# Finding a power law and using it

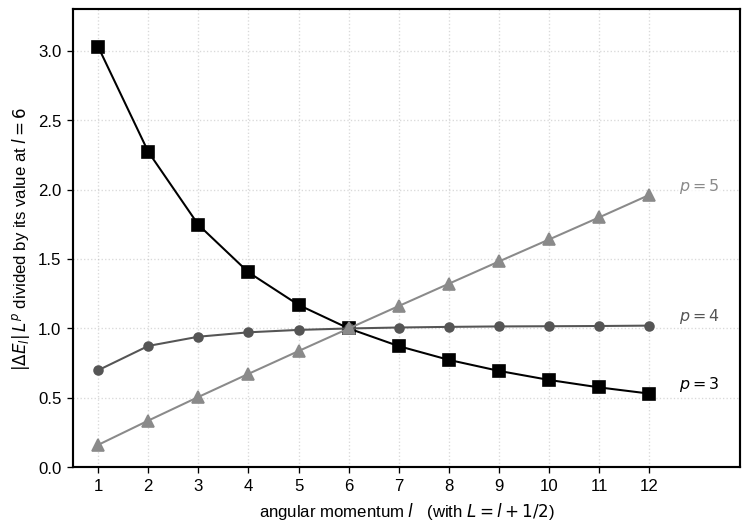

**Problem.** Hydrogen has one electron, so its correlation energy, which comes from electrons avoiding one another, is exactly zero. An approximate method, the direct random-phase approximation, nevertheless gives a false one. It is a sum of contributions $\Delta E_l$, one for each angular momentum $l$. The data sheet shows their sizes multiplied by $L^p$, where $L=l+\tfrac12$. Given $|\Delta E_6|=4.79\times10^{-5}$ hartree, estimate $|\Delta E_{19}|$.

**Step 1: find the power.** If $|\Delta E_l|$ falls as $L^{-n}$, multiplying by $L^n$ leaves a constant. Look to the right of $l=6$: one curve runs level, and its label gives $n=4$.

**Step 2: check with a neighbour.** The $p=3$ curve should then fall as $1/L$. From $l=6$ to $l=12$ that means a drop to $6.5/12.5=0.52$. Compare the last black square.

**Step 3: extrapolate.** At $l=19$, $L=19.5$, three times its value at $l=6$. So

$$|\Delta E_{19}|\approx\frac{4.79\times10^{-5}}{3^4}\approx6\times10^{-7}\ \text{hartree}.$$

This goes beyond the plotted points, but theory for large $l$ gives the same fourth power.

**Step 4: find where the law fails.** Going down to $l=1$, the same rule predicts

$$4.79\times10^{-5}\times\left(\frac{6.5}{1.5}\right)^4\approx0.017\ \text{hartree}.$$

Multiply this by the height of the leftmost $p=4$ point to get the calculated size. The shortfall shows that $l=1$ is too low for the simple law.

**Your turn.** A calculation stops at $l=12$. How far must it go to make the total of all omitted contributions eight times smaller?

*Answer.* Replace the omitted sum by the area under $L^{-4}$, starting at $L=l_{\max}+1$, midway between the last included and first omitted terms. This area is proportional to $(l_{\max}+1)^{-3}$. An eightfold reduction needs $l_{\max}+1$ to double from 13 to 26, so $l_{\max}=25$.